## Dipole coupling and error of a nanomagnet pair: limits and scaling

### Model and dimensional analysis

Two equal magnets of moment $m$ have centres a distance $r$ apart. Each moment points along $+\hat x$ or $-\hat x$, and no external field acts. The point-dipole energy is

$$E=\frac{\mu_0}{4\pi r^3}\left[\mathbf m_1\!\cdot\!\mathbf m_2-3(\mathbf m_1\!\cdot\!\hat{\mathbf r})(\mathbf m_2\!\cdot\!\hat{\mathbf r})\right].$$

Side by side ($\hat{\mathbf r}\perp\hat x$), the parallel and antiparallel energies are $\pm\mu_0m^2/(4\pi r^3)$. Head to tail ($\hat{\mathbf r}\parallel\hat x$), they are $\mp2\mu_0m^2/(4\pi r^3)$. The gap is therefore

$$\Delta E=g\,\varepsilon,\qquad \varepsilon=\frac{\mu_0m^2}{2\pi r^3},$$

with $g=1$ side by side (antiparallel favoured) and $g=2$ head to tail (parallel favoured).

Dimensions fix the powers. In $\mu_0^a m^b r^c$, an energy requires $a=1$ from the kilogram, $b=2$ from the ampere and $c=-3$ from the metre. Comparison with $k_BT$ defines a thermal length:

$$r_T=\left(\frac{\mu_0m^2}{2\pi k_BT}\right)^{1/3},\qquad x=\frac{\Delta E}{k_BT}=g\left(\frac{r_T}{r}\right)^3 .$$

Each arrangement comprises two states of equal energy, so the degeneracies cancel. The equilibrium error, the probability of the unfavoured arrangement, is

$$P=\frac{1}{1+e^{x}}.$$

For discs of diameter $D$, thickness $t$ and magnetisation $M$, $m=\pi MD^2t/4$ and $x\propto M^2D^4t^2/(r^3T)$. Shrinking $D$, $t$ and $r$ by a common factor $s$ at fixed $M$ and $T$ multiplies $x$ by $s^3$.

### Weak and strong coupling

For small $x$ (large $r$ or $T$, small $m$), expanding $P=\tfrac12[1-\tanh(x/2)]$ gives

$$P=\frac12-\frac{x}{4}+\frac{x^3}{48}+\dots$$

For large $x$, the geometric series in $e^{-x}$ gives

$$P=e^{-x}-e^{-2x}+\dots$$

Take $x=1$ as the crossover, where $P=0.269$. It lies at

$$r=g^{1/3}r_T,\qquad T=\frac{g\varepsilon}{k_B},\qquad m=\left(\frac{2\pi r^3k_BT}{g\mu_0}\right)^{1/2},$$

each with the other parameters fixed. A target error $P_*<\tfrac12$ requires

$$r\le r_T\left[\frac{g}{\ln(1/P_*-1)}\right]^{1/3}.$$

For $P_*\ll1$, squaring the target doubles the logarithm to leading order and shortens this spacing by the factor $2^{-1/3}$.

### Finite disc size

Let the discs be uniformly magnetised and coplanar, with normal $\hat z$. Their energy is the point-dipole energy averaged over the separation $\mathbf r+\mathbf u$, where $\mathbf u$ is the difference of positions within the two discs. Symmetry gives $\langle\mathbf u\rangle=0$, while

$$\langle u_x^2\rangle=\langle u_y^2\rangle=\frac{D^2}{8},\qquad \langle u_z^2\rangle=\frac{t^2}{6}.$$

For parallel moments the energy is proportional to $-\partial_x^2(1/R)$. Since $\nabla^2(1/R)=0$, the second-order average adds $q\,\partial_x^2\partial_z^2(1/R)$, with $q=D^2/16-t^2/12$. This derivative is $3/r^5$ side by side and $-12/r^5$ head to tail. Hence

$$\Delta E=g\varepsilon\left(1+\frac{3gq}{r^2}+\dots\right).$$

To this order, the correction changes sign at $t=\sqrt3D/2$, thinner discs couple more strongly than point dipoles, and the exponent $x$ shifts by $3g^2qr_T^3/r^5$, which reaches one at

$$r_q=(3g^2q\,r_T^3)^{1/5}.$$

Thus a small relative correction to $\Delta E$ can still change $P$ by a factor of order $e$.

### Weak anisotropy

Now let point moments rotate in the disc plane, with anisotropy energy $B\sin^2\theta$ each, $\theta$ being measured from $\hat x$. Near an aligned state, with small deviations $\varphi_{1,2}$ and $\varphi_\pm=(\varphi_1\pm\varphi_2)/\sqrt2$, the energy rises by $k_+\varphi_+^2+k_-\varphi_-^2$:

| State | $k_+$ | $k_-$ |
|---|---|---|
| side by side, parallel | $B-3\varepsilon/4$ | $B+\varepsilon/4$ |
| side by side, antiparallel | $B+3\varepsilon/4$ | $B-\varepsilon/4$ |
| head to tail, parallel | $B+3\varepsilon/4$ | $B+\varepsilon/4$ |
| head to tail, antiparallel | $B-3\varepsilon/4$ | $B-\varepsilon/4$ |

All four rows are minima if $B>3\varepsilon/4$, or

$$r>r_B=r_T\left(\frac{3k_BT}{4B}\right)^{1/3}.$$

Below $r_B$ the unfavoured state is unstable, and the two-state error loses its meaning. For $k_BT\ll k_\pm$, Gaussian integration weights each well by $(k_+k_-)^{-1/2}$. Expanding the ratio of weights for $\varepsilon\ll B$ gives

$$x\to\frac{g\varepsilon}{k_BT}\left(1-\frac{k_BT}{2B}\right).$$

The unfavoured well is wider, which raises the error.

### Numbers for soft-magnetic discs

Consider model discs with $D=100$ nm at $T=300$ K, with assumed $t=5$ nm, $M=8 \times 10^{5}$ A/m and $B=0.5$ eV. Then $m=3.14 \times 10^{-17}$ A m² and $r_T=363$ nm. The point-dipole, two-state formula gives:

| $r$ (nm) | $x$, side by side | $P$, side by side | $P$, head to tail |
|---|---|---|---|
| 150 | 14.1 | 7.37 × 10⁻⁷ | 5.43 × 10⁻¹³ |
| 300 | 1.77 | 0.146 | 0.0285 |
| 600 | 0.221 | 0.445 | 0.391 |

A target $P_*=10^{-6}$ requires $r\le151$ nm side by side and $r\le190$ nm head to tail. At $r=300$ nm and fixed $m$, the side-by-side crossover temperature is 530 K.

The error rises steeply with spacing at close range and then flattens towards 1/2, with the head-to-tail curve below the side-by-side one throughout. The curves show the point-dipole, two-state $P$ against $r$ at fixed $D=100$ nm, $t=5$ nm, $M=8 \times 10^{5}$ A/m and $T=300$ K. Each meets the horizontal line, the target $P_*$, at the largest spacing allowed for that geometry.

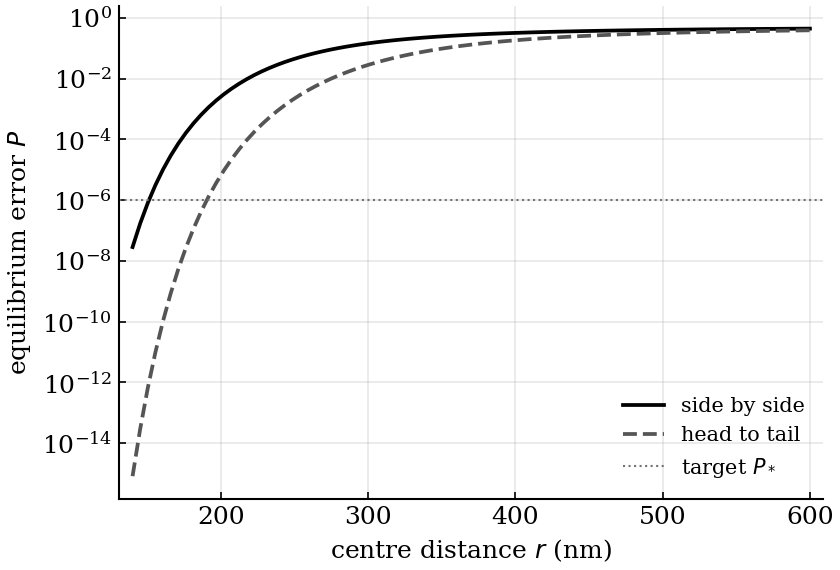

The remaining crossovers are $r_B=123$ nm for both geometries, and $r_q=155$ nm side by side or 204 nm head to tail. Side by side, $D<r_B<r_q<r_T$. At $r=150$ nm in this geometry, the leading finite-size correction alone raises $x$ by 1.17, while the unexpanded Gaussian weight ratio alone lowers it by 0.430.